Breakdown reduction by a local field-enhanced segment

Result. An avalanche path of length W carries a uniform field E, except on a segment of length l where a defect raises the field to gE. If electrons and holes have equal ionisation coefficients α = β = AEⁿ, the background field at breakdown is

E_b = E₀ [1 + (l/W)(gⁿ − 1)]^(−1/n),

where E₀ is the breakdown field of a path of the same length without the segment. The derivation below starts from current continuity. It also gives the breakdown voltage, which falls by a different factor, and ends with a model silicon junction that contains a metal precipitate.

1. Premises and conventions

Geometry. The junction has a depleted layer between two equipotential boundaries. An avalanche path is a narrow tube of field lines that runs from one boundary to the other. The coordinate x measures length along the tube, from x = 0 to x = W, and W does not depend on the voltage.

Field. E > 0 is the magnitude of the field on the path outside the segment. This is what "background field" means here. Inside the segment the magnitude is gE, with g > 1 independent of the voltage. The changes at the two ends of the segment are taken as abrupt. The space charge in the tube is neglected, both that of the dopants and that of the moving carriers.

Precipitate. The metal lies beside the tube and enters the model through g and l alone. With no charge in the tube, the product of field and cross-section is constant along it. The tube therefore narrows by the factor g in the segment, as field lines crowd together there. For this reason the derivation uses currents through the whole cross-section, not current densities.

Carriers. Electrons drift towards +x and holes towards −x, along the field lines. No carriers cross the side wall of the tube, and recombination is neglected. The state is steady.

Ionisation. α is the number of electron-hole pairs that one electron creates per unit length of drift, and β is the same quantity for a hole. Both depend on the local field alone:

α = β = AEⁿ, with A > 0 and n > 1.   (1)

In the segment, E in this law is replaced by gE.

2. From continuity to the breakdown condition

Let I_n(x) and I_p(x) be the magnitudes of the electron and hole currents through the cross-section at x. Both correspond to conventional current in the same direction, so the total current is I = I_n + I_p.

In a slice dx, electrons create pairs at a rate that contributes αI_n dx to the current, and holes contribute βI_p dx. Let γ(x) dx be the contribution of pairs generated by other means, such as thermal generation, at a rate independent of I. Each pair adds one electron to the flow towards +x and one hole to the flow towards −x. Hence

dI_n/dx = αI_n + βI_p + γ,
−dI_p/dx = αI_n + βI_p + γ.   (2)

Subtracting the second line from the first gives d(I_n + I_p)/dx = 0. The total current I is the same at every x. With α = β, the first line becomes

dI_n/dx = αI + γ.   (3)

Integrate from 0 to W and take the constant I out of the integral:

I_n(W) − I_n(0) = I ∫₀ᵂ α dx + ∫₀ᵂ γ dx.   (4)

At the far end I_n(W) = I − I_p(W), where I_p(W) is the hole current injected there. Define the primary current and the ionisation integral by

I₀ = I_n(0) + I_p(W) + ∫₀ᵂ γ dx,   K = ∫₀ᵂ α dx.   (5)

Equation (4) then reads I − I₀ = KI, so the multiplication factor is

M = I/I₀ = 1/(1 − K), for K < 1.   (6)

For a fixed positive I₀, the current grows without bound as K approaches 1 from below. This defines avalanche breakdown:

K = 1.   (7)

Because α = β, neither the place where a primary carrier starts nor its type enters M.

3. The path without a defect

With a uniform field, α is constant and K = AEⁿW. Setting K = 1 gives the reference breakdown field

E₀ = (AW)^(−1/n).   (8)

The voltage V across the path is the total potential drop, including the built-in potential. At breakdown of the uniform path it is V₀ = E₀W.

4. The path with an enhanced segment

The ionisation integral splits into the part outside the segment, of total length W − l, and the segment itself:

K = AEⁿ(W − l) + A(gE)ⁿ l.   (9)

Take out the common factor AEⁿW and write φ = l/W, with 0 ≤ φ ≤ 1:

K = AEⁿW S,   S = 1 − φ + φgⁿ = 1 + φ(gⁿ − 1).   (10)

K rises strictly with E, so K = 1 holds at one value of E:

E_b = (AWS)^(−1/n).   (11)

Dividing by equation (8) cancels A and W outside S and gives the reduction factor

r = E_b/E₀ = S^(−1/n) = [1 + (l/W)(gⁿ − 1)]^(−1/n).   (12)

This is the stated result. The position of the segment does not appear, because K is a sum over lengths. Several separate segments with the same g act like one segment of their combined length.

Limits. For l = 0 or g = 1, S = 1 and r = 1. For l = W, S = gⁿ and r = 1/g: the whole path then carries the field gE, which must equal E₀ at breakdown. For 0 < l < W, S lies between 1 and gⁿ, so 1/g < r < 1. It follows that gE_b > E₀. The field in the segment can exceed the breakdown field of the uniform path before the path breaks down, because the segment supplies only part of the ionisation integral.

5. What controls the reduction

Weak effect. Put u = φ(gⁿ − 1). The function (1 + u)^(−1/n) is convex for u ≥ 0 and has slope −1/n at u = 0. It therefore lies on or above its tangent:

r ≥ 1 − (l/W)(gⁿ − 1)/n.   (13)

The right-hand side is the first-order result for small u. Used at larger u, it overstates the reduction.

Share of the segment. The fraction of the ionisation integral that comes from the segment is

s = φgⁿ/S.   (14)

The same quantity gives the sensitivity to g. Differentiating ln r = −(1/n) ln S at fixed φ yields

d ln r/d ln g = −φgⁿ/S = −s.   (15)

A small relative error in g thus produces a relative error in E_b that is s times as large and opposite in sign. The segment supplies half of the ionisation when φgⁿ = 1 − φ, that is, at the length

l_half = W/(1 + gⁿ).   (16)

Permitted length. If the background breakdown field may fall by a fraction δ, set r = 1 − δ in equation (12) and solve for l:

l_max = W [(1 − δ)^(−n) − 1]/(gⁿ − 1).   (17)

This holds when the resulting length does not exceed W, which is equivalent to 1 − δ ≥ 1/g.

Gradual enhancement. Let the field be h(x)E instead of a step. Then K = AEⁿ ∫₀ᵂ hⁿ dx, and the steps that led to equation (12) give

r = [(1/W) ∫₀ᵂ hⁿ dx]^(−1/n).   (18)

A smooth peak of height g has the same effect as a step of height g and length

l_eq = ∫₀ᵂ (hⁿ − 1) dx/(gⁿ − 1).   (19)

For a peak in which h falls linearly from g to 1 over a distance d, the integral of hⁿ over that distance is d(gⁿ⁺¹ − 1)/[(n + 1)(g − 1)]. Hence

l_eq = d {(gⁿ⁺¹ − 1)/[(n + 1)(g − 1)] − 1}/(gⁿ − 1).   (20)

6. The breakdown voltage

The factor r applies to the background field. The voltage also includes the extra potential drop in the segment:

V = E(W − l) + gEl = EW[1 + φ(g − 1)].   (21)

At breakdown E = E_b = rE₀. With V₀ = E₀W, the voltage factor is

v = V_b/V₀ = [1 + φ(g − 1)]/S^(1/n).   (22)

The numerator exceeds 1 for l > 0, so the voltage falls by a smaller fraction than the background field does. It still falls. Since tⁿ is strictly convex for n > 1, Jensen's inequality applied to the values 1 and g with weights 1 − φ and φ gives

(1 − φ) + φgⁿ > [(1 − φ) + φg]ⁿ, for 0 < φ < 1.   (23)

The left-hand side is S, and the bracket on the right is the numerator of equation (22). Hence v < 1. At a fixed voltage the segment raises its own field and lowers the field on the rest of the path, but the convex ionisation law gives the gain more weight than the loss.

At φ = 1 the path is uniform again and v returns to 1. There must be a worst length in between. To find it, write G = gⁿ − 1 and differentiate ln v:

d ln v/dφ = {(n − 1)G(g − 1)φ − [G − n(g − 1)]}/{n[1 + φ(g − 1)]S}.   (24)

The denominator is positive. The numerator rises linearly with φ and starts below zero, because Bernoulli's inequality gives gⁿ > 1 + n(g − 1). So v first falls, and it must rise again to reach 1 at φ = 1. Its single minimum lies where the numerator vanishes:

φ_w = [G − n(g − 1)]/[(n − 1)G(g − 1)].   (25)

Now compare the defective path with a neighbouring uniform path of the same length W between the same boundaries. At voltage V_b the neighbour carries the field V_b/W = vE₀. Its ionisation integral is vⁿ, and by equation (6) its multiplication factor is

M_u = 1/(1 − vⁿ).   (26)

This is finite because v < 1. The path at the precipitate breaks down while its uniform neighbour still multiplies by a finite factor.

7. Illustration: a silicon junction with a metal precipitate

Take a silicon junction at 300 K with a depleted path of length W = 10000 nm. For the ionisation law, use the form α = α_r(E/E_r)ⁿ, which is equation (1) with A = α_r/E_rⁿ. The assumed parameters are n = 7, α_r = 4000 cm⁻¹ and E_r = 3 × 10⁵ V/cm. The precipitate is represented by an assumed enhancement g = 2 over an assumed length l = 100 nm. The results are therefore those of the model.

Reference path. Equation (8) becomes E₀ = E_r(α_rW)^(−1/n), which gives

E₀ = 2.46 × 10⁵ V/cm,   V₀ = E₀W = 246 V.

Reduction of the background field. The length ratio is φ = 0.0100, and gⁿ − 1 = 127. Then

S = 1 + φ(gⁿ − 1) = 2.27,
r = S^(−1/n) = 0.889,
E_b = rE₀ = 2.19 × 10⁵ V/cm.

The background breakdown field falls by 11.1 %. The segment supplies a share s = 0.564 of the ionisation integral, more than half, although it occupies a fraction φ of the path. The length at which the share would be one half is l_half = 77.5 nm.

Reduction of the voltage. Equation (22) gives v = 0.898, so

V_b = vV₀ = 221 V.

At this voltage a uniform neighbouring path has M_u = 1.90. For the same g and n, the worst segment would occupy a fraction φ_w = 0.157 of the path and would lower the voltage factor to 0.749.

The voltage factor v passes through a minimum at φ_w and returns to 1 when the segment fills the whole path. The background-field factor r, plotted with it against l/W for fixed n = 7 and g = 2, instead falls all the way to 1/g. At the assumed segment length the two factors are still close together.

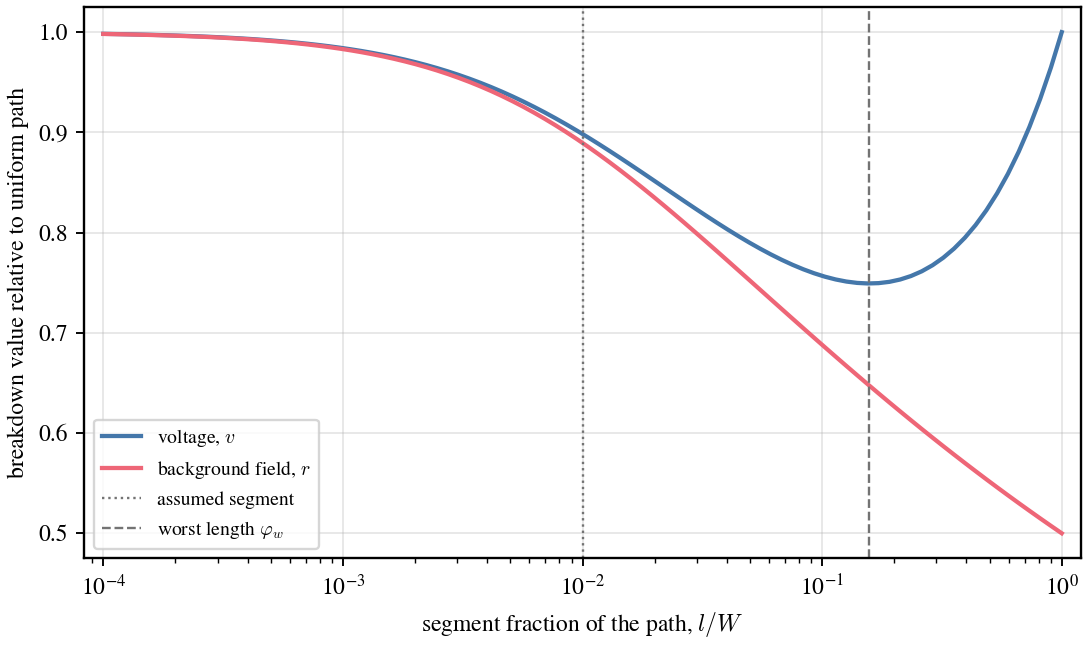

Size limits. If the background breakdown field may fall by at most 5 %, equation (17) limits the segment to l_max = 34.0 nm. If the enhancement instead falls linearly from g to 1, equation (20) shows that a peak with a base of 411 nm has the same effect on E_b as the assumed step.

Energy check. An electron that crosses the whole segment without losing energy gains qgE_bl = 4.38 eV, where q is the elementary charge. This exceeds the silicon band gap of 1.12 eV (compiled value, Wing 2021). A carrier that enters the segment at the band edge can thus gain more than the gap energy within it. This comparison does not prove the local ionisation law, which remains a premise.

For this model junction, the precipitate lowers the background breakdown field from 2.46 × 10⁵ V/cm to 2.19 × 10⁵ V/cm, and the breakdown voltage from 246 V to 221 V.